Dear colleague,

Three spin states and one incoming partial wave give the Born threshold law of dipolar relaxation for a model atom with a rigid spin. For your ²³Na atoms in $f=2$, $m_f=2$, the model describes flips within $f=2$; relaxation into $f=1$ is not included. I solve this model first and then compare it with the Born cross section for all partial waves.

**Premises.** Two identical atoms of mass $m$ each carry a rigid spin $S$, in units of $\hbar$, with Zeeman energy $g\mu_B Bm_S$, where $g>0$ and the field lies along $z$. Both start in the top level $m_S=S$. The numbers below use $S=2$. The model contains no short-range potential. The interaction, taken in the first Born approximation, is

$$V=\frac{\hbar^2L}{mr^3}\left[\mathbf S_1\cdot\mathbf S_2-3(\mathbf S_1\cdot\hat{\mathbf r})(\mathbf S_2\cdot\hat{\mathbf r})\right],\qquad L=\frac{\mu_0(g\mu_B)^2m}{4\pi\hbar^2}.$$

The reduced mass is $m/2$, so the collision energy is $E=\hbar^2k_i^2/m$ and the relative speed is $v=2\hbar k_i/m$. A flip lowers one $m_S$ by one and releases $\Delta=g\mu_BB$. After $n$ flips the relative wave number is $k_f$, with

$$x=\frac{k_f}{k_i}=\sqrt{1+\frac{n\Delta}{E}}.$$

**Three spin states.** $V$ is linear in each spin and symmetric in the two, so it couples $|0\rangle=|S,S\rangle$ to two other states,

$$|1\rangle=\frac{|S,S-1\rangle+|S-1,S\rangle}{\sqrt2},\qquad |2\rangle=|S-1,S-1\rangle .$$

The term $\mathbf S_1\cdot\mathbf S_2$ has $|0\rangle$ as an eigenstate and flips nothing. With $\langle S-1|\mathbf S\cdot\hat{\mathbf r}|S\rangle=\sqrt{S/2}\,\sin\theta\,e^{i\phi}$ and Condon–Shortley phases, the other term gives, for $n=1,2$,

$$\langle n|V|0\rangle=(-1)^{n+1}\frac{3\hbar^2A_n}{mr^3}Y_{2n}(\hat{\mathbf r}),\qquad A_n=\sqrt{\frac{8\pi}{15}S^{4-n}}\;L .$$

All three spin states are symmetric under exchange, so the orbital wave is even for bosons ($\epsilon=+1$) and odd for fermions ($\epsilon=-1$). The Born amplitude and cross section are

$$M_n(\mathbf q)=-\frac{m}{4\pi\hbar^2}\int e^{-i\mathbf q\cdot\mathbf r}\langle n|V|0\rangle\,d^3r,$$

$$\sigma_n=\frac x2\int d\Omega_f\,\overline{\left|M_n(\mathbf k_f-\mathbf k_i)+\epsilon M_n(\mathbf k_f+\mathbf k_i)\right|^2}.$$

The bar averages over the direction of $\mathbf k_i$, and the factor $1/2$ counts each final pair once.

**One incoming wave.** Expand both plane waves in spherical Bessel functions $j_l$. Exchange doubles the amplitudes of allowed parity and cancels the rest. Summing over orbital projections gives, for $l\to l'$,

$$\sigma_n^{ll'}=18A_n^2\,x\,W_{ll'}I_{ll'}^2,$$

$$W_{ll'}=(2l+1)(2l'+1)\begin{pmatrix}l&2&l'\\0&0&0\end{pmatrix}^2,\qquad I_{ll'}=\int_0^\infty j_l(t)\,j_{l'}(xt)\,\frac{dt}{t}.$$

My model keeps the lowest allowed $l$. The $3j$ symbol then leaves $0\to2$ for bosons, with $W_{02}=1$, and $1\to1$ and $1\to3$ for fermions, with $W_{11}=6/5$ and $W_{13}=9/5$. For $x\ge1$ the Weber–Schafheitlin integral yields

$$I_{02}=\frac13\,{}_2F_1\!\left(1,-\tfrac32;\tfrac32;x^{-2}\right),$$

$$I_{11}=\frac1{3x}\,{}_2F_1\!\left(1,-\tfrac12;\tfrac52;x^{-2}\right),\qquad I_{13}=\frac2{9x}\,{}_2F_1\!\left(2,-\tfrac32;\tfrac52;x^{-2}\right).$$

At threshold, $E\ll\Delta$, the hypergeometric functions tend to 1, and

$$\sigma_n^{\rm B}\to2A_n^2x,\qquad \sigma_n^{\rm F}\to\left(\frac{12}5+\frac85\right)\frac{A_n^2}{x}=\frac{4A_n^2}{x}.$$

The rate coefficients $K_n=v\sigma_n$ become

$$K_n^{\rm B}\to4A_n^2\sqrt{\frac{n\Delta}{m}},\qquad K_n^{\rm F}\to\frac{8A_n^2E}{\sqrt{mn\Delta}}.$$

The bosonic rate thus grows as $\sqrt B$ and is independent of $E$. The fermionic rate is smaller by the factor $2E/(n\Delta)$ and falls as $1/\sqrt B$ at fixed $E$.

**All partial waves.** Since $\int_0^\infty j_2(t)\,dt/t=1/3$, the full amplitude is $M_n=(-1)^{n+1}A_nY_{2n}(\hat{\mathbf q})$. Average over rigid rotations of the pair $\mathbf k_i,\mathbf k_f$. By the addition theorem each direct term becomes $A_n^2/4\pi$, and each exchange term becomes $\epsilon A_n^2P_2(\cos\gamma)/4\pi$. Here $\gamma$ is the angle between $\mathbf k_f-\mathbf k_i$ and $\mathbf k_f+\mathbf k_i$, so that with $u=\hat{\mathbf k}_i\cdot\hat{\mathbf k}_f$

$$\cos^2\gamma=\frac{(x^2-1)^2}{(1+x^2)^2-4x^2u^2}.$$

Integrating over $u$ gives the general statement, each channel having its own $x$:

$$\sigma_1=\frac{8\pi}{15}S^3L^2\,[1+\epsilon h(x)]\,x,\qquad \sigma_2=\frac{8\pi}{15}S^2L^2\,[1+\epsilon h(x)]\,x,$$

$$h(x)=\frac12\int_{-1}^1P_2(\cos\gamma)\,du=-\frac12+\frac{3(x^2-1)^2}{4x(1+x^2)}\ln\frac{x+1}{x-1}.$$

For large $x$, $h=1-4x^{-2}+\tfrac{24}{5}x^{-4}-\dots$. Hence $h(\infty)=1$, and both threshold laws of the model are recovered with their coefficients. The model's share of the bosonic cross section is $18I_{02}^2/(1+h)=1-x^{-4}+\dots$.

At vanishing field, $h(1)=-1/2$. There $I_{02}=1/12$, $I_{11}=1/4$ and $I_{13}=1/36$, so the model supplies $1/4$ of the bosonic and $11/12$ of the fermionic cross section. In this limit the fermionic cross section is three times the bosonic one: the suppression is a property of large $x$.

**Numbers.** Take $m=$ 23 amu, an assumed $g=$ 0.5, and $E/k_B=$ 1.0 × 10⁻⁶ K. For this model atom $L=$ 0.00738 nm. The table lists the bosonic one-flip coefficient $K_1$ in cm³/s. Its last column is the fermion-to-boson ratio at equal $x$ and $A_n$.

| $B$ (mT) | $x$ | One incoming wave | All waves | $\sqrt B$ law | $(1-h)/(1+h)$ |
|---|---|---|---|---|---|
| 0.001 | 1.16 | 9.29 × 10⁻¹⁸ | 1.87 × 10⁻¹⁷ | 3.22 × 10⁻¹⁷ | 2.43 |
| 0.01 | 2.09 | 7.09 × 10⁻¹⁷ | 7.48 × 10⁻¹⁷ | 1.02 × 10⁻¹⁶ | 0.552 |
| 0.1 | 5.88 | 3.08 × 10⁻¹⁶ | 3.09 × 10⁻¹⁶ | 3.22 × 10⁻¹⁶ | 0.0592 |
| 1 | 18.4 | 1.01 × 10⁻¹⁵ | 1.01 × 10⁻¹⁵ | 1.02 × 10⁻¹⁵ | 0.00595 |

The single channel $0\to2$ carries 49.7 % of the rate at 0.001 mT and 99.92 % at 0.1 mT. At 1 mT the two-flip coefficient for all waves is $K_2=$ 7.19 × 10⁻¹⁶ cm³/s. This gives $K_2/K_1=$ 0.709, against the model's threshold value $\sqrt2/S=$ 0.707.

The field $B$ varies in the plot of $K_1$ below, at fixed $E/k_B=$ 1.0 × 10⁻⁶ K and with the same $m$, $g$ and $A_1$ for bosons and fermions. Well above 0.0030 mT, where $\Delta=E$, the single channel $0\to2$ merges with the full bosonic result, and the bosonic and fermionic rates follow their $\sqrt B$ and $1/\sqrt B$ laws. Well below that field the rates level off: the single channel tends to $1/4$ of the full bosonic rate, and the fermionic rate to three times that full rate.

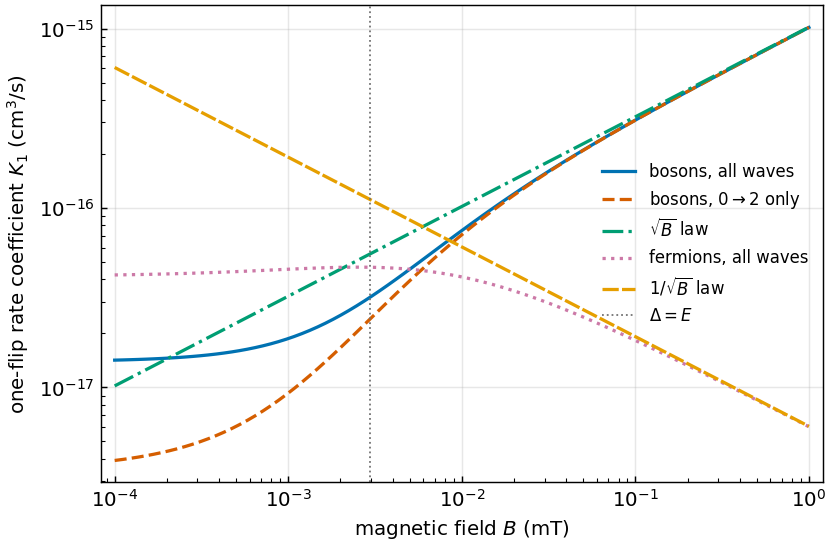

